# Choosing a stopping target and weights for Monte Carlo energies

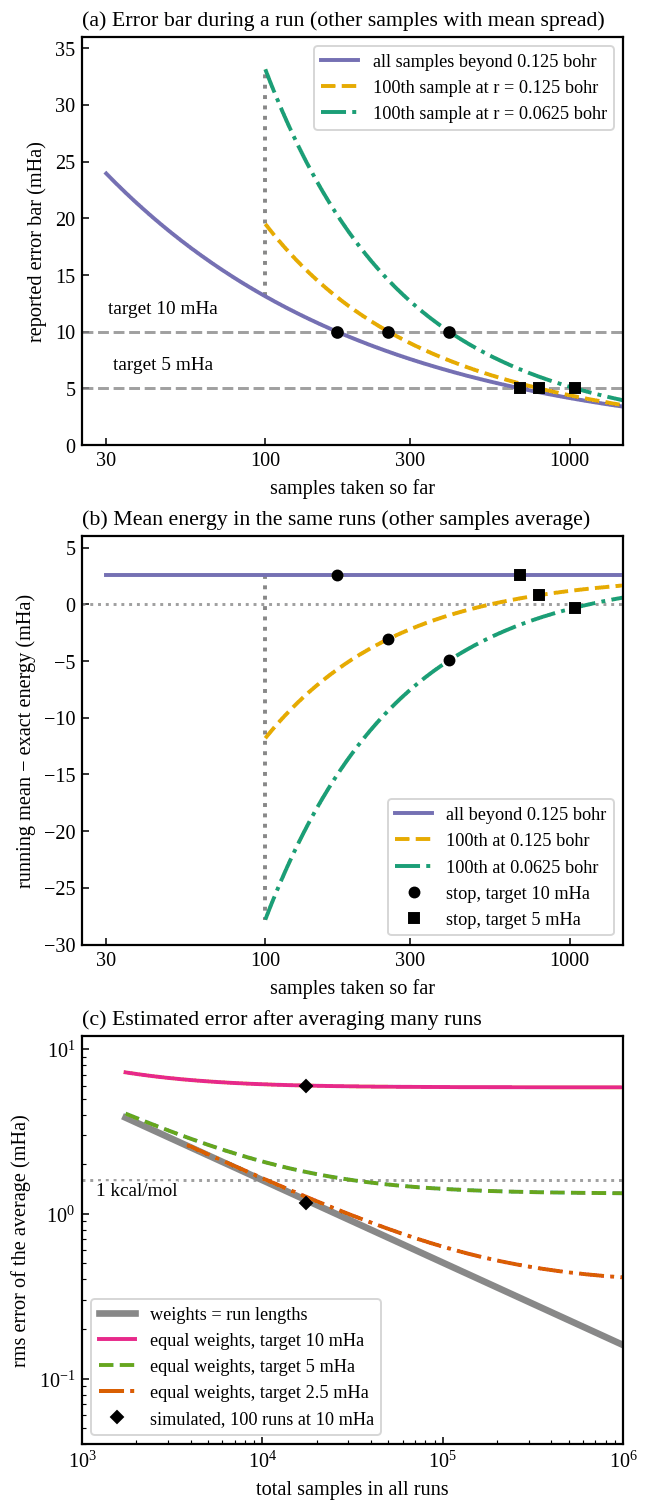

**One sample.** The runs estimate the energy of a hydrogen atom with the trial function $e^{-0.8r}$, which is not the true ground state. Each independent sample places the electron at a distance $r$ from the nucleus and returns the local energy, in hartree (Ha),

$$E_L=-0.32-\frac{0.2}{r}.$$

The exact average is $-0.48$ Ha. At $r=0.125$ bohr, however, $E_L=-1.92$ Ha, which is 1.44 Ha lower. Such close samples are rare, and they all pull downwards.

**One run.** Among $n$ samples, one lying $d$ below the average of the others lowers the mean by $d/n$. For $d\approx1440$ mHa and $n=100$ that is 14.4 mHa: the drop in (b) from the solid line to the start of the yellow curve. The solid line itself lies above zero because its samples include no close ones.

The same sample also raises the reported error bar:

$$(\text{error bar})^2\approx\frac{v}{n}+\frac{d^2}{n^2},$$

where $v$ is the variance of the others. A run that stops at a fixed error bar must therefore continue for longer. Follow the circles from (a) to (b): the later the stop, the lower the energy.

**Many runs.** Equal weights give a short, high run as much say as a long, low one, so the average comes out too high. More runs reduce the scatter but leave this bias, and the coloured curves in (c) level off.

Weighting each run by its length removes the bias as runs accumulate. The decision to take another sample is made before that sample is seen, so the pooled samples contain close ones at the correct rate. The error then falls as $1/\sqrt{M}$ for $M$ samples in total, which is the grey line.

**A tighter target.** The term $d^2/n^2$ fades faster than $v/n$, so in longer runs one close sample matters less. Compare the vertical spread of the squares in (b) with that of the circles. This is why the plateaus in (c) sink as the target tightens.

**The choice.** Suppose you need an error of 1 kcal/mol, the dotted line in (c).

- **Run lengths were saved:** use length weights. A 10 mHa target is good enough, and its short runs (174 samples on average) give you many to combine. Read the sample budget where the grey line meets the dotted one.
- **Only run energies were saved:** equal weights are all you have. At 10 mHa no budget in the plotted range suffices. At 5 mHa you pay about three times the grey budget. Choose 2.5 mHa, whose curve crosses close to the grey one, but add a margin: that crossing represents only about three runs.

If successive samples are correlated, as in a Markov chain, the argument for length weights no longer holds as given. Set the length with a separate pilot run instead, and leave the pilot's energies out of the mean.